# Stopping aspect ratio of cyclic etch-passivation

**Comment 1. "Etching stops at the aspect ratio $A_*$."**

The statement concerns a circular via of mouth radius $R$, diameter $D=2R$ and depth $L$, with aspect ratio $A=L/D$. Each cycle first lays a polymer film of thickness $h$ on the floor. An etch step of duration $t_e$ then removes this film and, in the time left over, etches silicon. Ions remove the film at the rate $v_0 f$, where $v_0$ is the rate on an open surface and $f$ is the fraction of the open-surface ion flux that arrives directly. With

$$q=\frac{h}{v_0t_e}<1,$$

the claim is

$$A_*=\frac{1}{\sigma\sqrt{-8\ln(1-q)}} .$$

The number $\sigma$ is the angular width per transverse axis, and the floor point meant is the centre. Comments 3 and 4 derive the formula in two ways. Comments 6 and 7 show why the centre is the right point.

**Comment 2. "The ions have a Gaussian angular width."**

Two conventions are hidden here. First, the direction of an ion is described by its slope $\mathbf s=(s_x,s_y)$, the sideways displacement per unit of descent. To first order in small angles, the slopes are the two transverse angles in radians. The distribution is

$$p(\mathbf s)=\frac{1}{2\pi\sigma^2}\exp\!\left(-\frac{s_x^2+s_y^2}{2\sigma^2}\right).$$

So $\sigma$ is the standard deviation along one axis. The root-mean-square length of $\mathbf s$ is $\sqrt2\,\sigma$, and putting that value in place of $\sigma$ would lower $A_*$ by the factor $\sqrt2$.

Second, $p$ counts ions that cross a horizontal unit area per unit time. Ions of one slope form a parallel beam. As long as no wall cuts it, this beam carries the same flux through every horizontal plane, so no further cosine or inverse-square factor enters. The flux above the mouth is taken as uniform, and ions fly straight and are lost where they touch a wall.

## Two derivations

**Comment 3. First route: look up from the floor and count directions.**

*Step 1: the open directions.* Stand at the centre of the floor. An ion that arrives with slope $\mathbf s$ crossed the mouth plane at a distance $L|\mathbf s|$ from the axis. It came through the mouth if

$$|\mathbf s|<\frac{R}{L}=\frac{A^{-1}}{2}.$$

Its path then stays inside the cylinder, because its distance from the axis shrinks steadily to zero on the way down.

*Step 2: the fraction.* The open directions fill a disc in the slope plane. In polar coordinates, with $s=|\mathbf s|$,

$$f=\int_0^{2\pi}\!d\varphi\int_0^{R/L}\frac{s}{2\pi\sigma^2}\,e^{-s^2/(2\sigma^2)}\,ds
=\left[-e^{-s^2/(2\sigma^2)}\right]_0^{R/L} .$$

Hence

$$f(A)=1-\exp\!\left(-\frac{1}{8\sigma^2A^2}\right).$$

The factor eight is the product of two, from the exponent of the Gaussian, and four, from the use of the diameter in $A$.

*Step 3: the dose.* During one etch step the ions can remove at most the thickness $v_0t_ef$ of polymer. The film clears with time to spare if $v_0t_ef>h$, that is, if $f>q$. Since $f$ falls steadily as $A$ grows, there is one threshold, $f(A_*)=q$:

$$\exp\!\left(-\frac{1}{8\sigma^2A_*^2}\right)=1-q
\quad\Longrightarrow\quad
\frac{1}{8\sigma^2A_*^2}=-\ln(1-q).$$

Both sides are positive because $0<q<1$. Solving for the positive root gives

$$A_*=\frac{1}{\sigma\sqrt{-8\ln(1-q)}} .$$

**Comment 4. Second route: send the mouth's image down and let it blur.**

This route counts no directions at the floor. It follows the whole flux pattern as it descends, and finds the stop as a fixed point of the depth.

*Step 1: a diffusion equation.* Let $u(r)$ be the direct flux at depth $L$ and distance $r$ from the axis, divided by the open-surface flux. In the mouth plane $u=1$ for $r<R$ and $u=0$ outside. Ions that pass one mouth point land on the floor plane with a Gaussian spread of standard deviation $\sigma L$ per axis. Put

$$\tau=\tfrac12\sigma^2L^2 .$$

The spread is then $e^{-r^2/(4\tau)}/(4\pi\tau)$, which is the point-source solution of

$$\frac{\partial u}{\partial\tau}=\frac{\partial^2u}{\partial r^2}+\frac1r\frac{\partial u}{\partial r}.$$

Depth thus acts as a diffusion time that grows as $L^2$. The wall does not disturb this pattern on the floor: a cylinder is convex, so the straight line from any mouth point to any floor point stays within it.

*Step 2: modes.* The functions $J_0(kr)$ keep their shape under this equation and decay as $e^{-k^2\tau}$. The mouth disc has the Hankel transform

$$\int_0^R J_0(kr)\,r\,dr=\frac{R\,J_1(kR)}{k},$$

so the inverse transform, with weight $k\,dk$, gives for $\tau>0$

$$u(r)=R\int_0^\infty J_1(kR)\,J_0(kr)\,e^{-k^2\tau}\,dk .$$

*Step 3: the centre.* At $r=0$ the factor $J_0$ equals one. Insert the series

$$J_1(kR)=\sum_{n=0}^\infty\frac{(-1)^n}{n!\,(n+1)!}\left(\frac{kR}{2}\right)^{2n+1}$$

and use

$$\int_0^\infty k^{2n+1}e^{-k^2\tau}\,dk=\frac{n!}{2\tau^{n+1}} .$$

The factor $n!$ cancels, and

$$u(0)=\sum_{n=0}^\infty\frac{(-1)^n}{(n+1)!}\left(\frac{R^2}{4\tau}\right)^{n+1}
=1-e^{-R^2/(4\tau)} .$$

The exchange of sum and integral is allowed because the integrals of the absolute values add up to $e^{R^2/(4\tau)}-1$, which is finite.

*Step 4: the fixed point.* At depth $L$ the film takes the time $h/(v_0u(0))$ to clear. Let silicon etch at the rate $r_s>0$ once it is bare. One cycle advances the floor by

$$\Delta L=r_s\left(t_e-\frac{h}{v_0\,u(0)}\right)=r_st_e\left(1-\frac{q}{u(0)}\right)$$

when the bracket is positive, and by zero otherwise. The advance vanishes first at $u(0)=q$, whatever the value of $r_s$. Therefore

$$\frac{R^2}{4\tau_*}=-\ln(1-q),
\qquad
\frac{R^2}{2\sigma^2L_*^2}=-\ln(1-q).$$

Taking the root and dividing $L_*$ by $2R$,

$$A_*=\frac{L_*}{2R}=\frac{1}{2\sigma\sqrt{-2\ln(1-q)}}=\frac{1}{\sigma\sqrt{-8\ln(1-q)}} .$$

## Gaps around the result

**Comment 5. "For high-bias clearing, insert the numbers."**

Take $v_0=$ 30 nm/s and $\sigma=$ 0.01. The film thickness and the step time are parameters of a model process, here assumed to be $h=$ 30 nm and $t_e=$ 5 s. Then

$$q=0.200,\qquad A_*=74.8.$$

The film would clear in 1 s on an open surface. At the stop, the same film needs the whole step.

**Comment 6. "The floor receives the fraction $f$." Which part of the floor?**

The centre receives the most. From a floor point at distance $r$ from the axis, the open slopes fill a disc of the same radius $R/L$, but its middle lies at distance $r/L$ from the origin. Compare the two discs. Their common part contributes equally. The remaining parts have equal areas, and the part that belongs to the centred disc lies nearer to the origin, where $p$ is larger. So the displaced disc collects less.

For the rim of a flat floor the loss has a closed form. The displaced disc now touches the origin. In polar coordinates about the origin it extends to $s=(2R/L)\cos\varphi$, for $|\varphi|<\pi/2$. The radial integral gives

$$f_{\rm rim}=\frac{1}{2\pi}\int_{-\pi/2}^{\pi/2}\left(1-e^{-2y\cos^2\varphi}\right)d\varphi
=\frac12\left[1-e^{-y}I_0(y)\right],
\qquad y=\frac{1}{4\sigma^2A^2},$$

where $2\cos^2\varphi=1+\cos2\varphi$ produces the modified Bessel function $I_0$. Setting $f_{\rm rim}=q$ for the model process gives an aspect ratio of 64.6, below the 74.8 of the centre. The rim stops first, and $A_*$ marks the end of all progress on the floor.

**Comment 7. If the rim stops first, does the ledge it leaves shade the centre?**

It does not change the final depth. To see this, divide the floor into finitely many thin vertical columns. Let each carry a film of vertical thickness $h$, removed at $v_0$ times its direct fraction, and let the advance per cycle be small. Choose any $L<L_*$ and consider the cone with the mouth as its base and its tip on the axis at depth $L$.

Suppose that etching has ended with some material left in this cone, and pick the highest remaining column top. Draw from it an upward cone of slopes $|\mathbf s|<R/L$. If the top lies at depth $d$ and distance $r$ from the axis, then $r<R(1-d/L)$. At a smaller depth $z$, the points of the upward cone are nearer to the axis than

$$r+(d-z)\frac RL<R\left(1-\frac zL\right).$$

They lie in the large cone, above its highest remaining material, and are therefore open. The column receives at least

$$1-e^{-R^2/(2\sigma^2L^2)}>q,$$

so it clears and advances, which contradicts the supposed end. The cone is emptied for every $L<L_*$, and the centre reaches $L_*$ in the limit. It goes no deeper, since the mouth alone already limits its fraction to $q$ there.

**Comment 8. "Stops" describes a limit.**

Write $g=-\ln(1-q)$ and measure depth by $x=L/L_*$. Then $u(0)=1-e^{-g/x^2}$, and the advance per cycle is

$$\Delta L=r_st_e\left(1-\frac{1-e^{-g}}{1-e^{-g/x^2}}\right)\qquad(x<1).$$

Expanding to first order in the remaining gap $L_*-L$ gives

$$\Delta L=\kappa\,(L_*-L),\qquad
\kappa=\frac{2r_st_e}{L_*}\,\frac{g\,e^{-g}}{1-e^{-g}} .$$

Each cycle multiplies a small gap by $1-\kappa$. For $0<\kappa<1$ the gap shrinks geometrically and does not close in a finite number of cycles.

With an assumed bare-silicon rate $r_s=$ 100 nm/s and an assumed diameter $D=$ 5 µm, the limiting depth is 374 µm and $\kappa=$ 0.00239. Near the stop, the gap then falls by a factor $e$ in 419 cycles. The rate $r_s$ sets the pace of the approach and drops out of $A_*$.

If a film fails to clear, its residue adds to the next film. The dose per step stays the same, so repeating the same cycle does not reopen the floor.

**Comment 9. "A longer etch step goes deeper." By how much?**

Solve $f(A_*)=q$ for the time:

$$t_e=\frac{h}{v_0\left[1-\exp\!\left(-\dfrac{1}{8\sigma^2A_*^2}\right)\right]} .$$

To double the stopping aspect ratio at fixed $h$, $v_0$ and $\sigma$, the exponent must fall to a quarter. The step time grows by the factor

$$\frac{t_e'}{t_e}=\frac{q}{1-(1-q)^{1/4}} .$$

In the model process this factor is 3.69, and the new step lasts 18.4 s. Bernoulli's inequality, $(1-q)^{1/4}\le1-q/4$, shows that the factor does not exceed four. It tends to four as $q\to0$, where $-\ln(1-q)\to q$ and

$$A_*\to\frac{1}{\sigma\sqrt{8q}} .$$

Halving $\sigma$ also doubles $A_*$, with no change in the step time.

**Comment 10. "The same formula serves for trenches." It does not.**

For a long trench of width $w$, define $A=L/w$. On the centre line of its floor one slope component is restricted, $|s_x|<A^{-1}/2$, and the other is free. Thus

$$f_{\rm trench}=\operatorname{erf}\!\left(\frac{1}{2\sqrt2\,\sigma A}\right).$$

The open strip of slopes contains the disc of the circular via, so the trench collects more ions at equal $A$ and stops later. With the same $q$ and $\sigma$, its stopping aspect ratio is 197, against 74.8 for the via.

The plot below shows the direct fraction against the aspect ratio for the centre and rim of the via floor and for the centre line of the trench, all at $\sigma=$ 0.01. Each curve falls to the threshold $q=$ 0.200 at its own stopping aspect ratio: the rim of the via first, then its centre, and the trench much later.

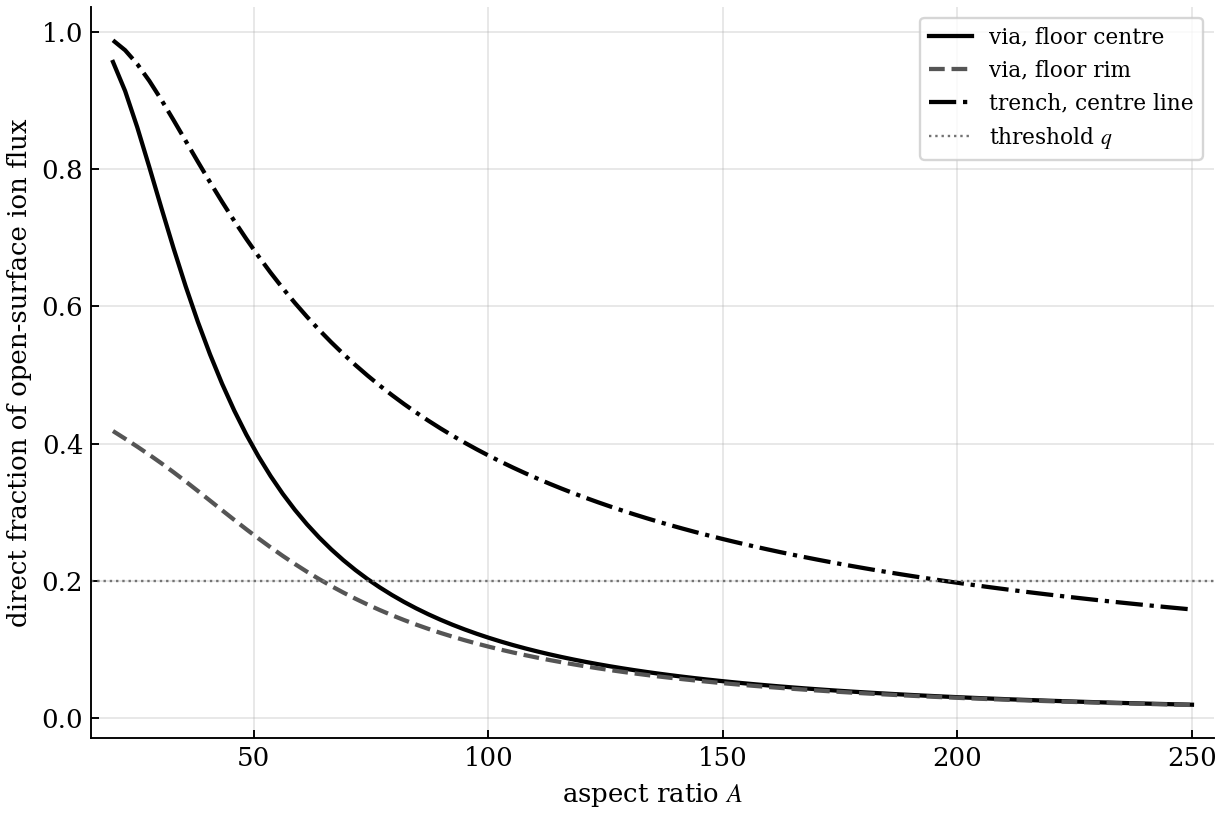

## What each route assumes

**Comment 11. Premises common to both routes.**

- The ion flux is uniform above the mouth, and its slopes follow a Gaussian with the same $\sigma$ on both axes.
- Ions travel in straight lines. Those that hit the wall contribute nothing to the floor.
- Film removal is proportional to the direct ion flux, and no other process removes the film.
- The values $h$, $v_0$, $t_e$ and $\sigma$ stay the same from cycle to cycle. The depth is held at $L$ while a film clears.
- The mouth is a circle of fixed diameter, and $0<q<1$. For $q\ge1$ the film would not clear with time to spare even on an open surface.

**Comment 12. Premises of the first route.**

It needs an open view from one point, the floor centre, to the mouth. The shape of the rest of the floor does not enter. The Gaussian form enters in the radial integral; another slope distribution would change $f$ but leave the condition $f=q$ in place. The stop is a comparison of doses, so the route needs no etch rate for silicon.

**Comment 13. Premises of the second route.**

It needs the Gaussian form at the outset, since this turns descent into diffusion. For the full pattern $u(r)$ it also needs a flat floor and a straight cylindrical wall, so that every mouth point sees every floor point. The fixed point requires a positive rate $r_s$ on bare silicon, whose value cancels. In return, the route gives the flux across the whole floor and the advance per cycle from which Comment 8 obtains the approach to the stop.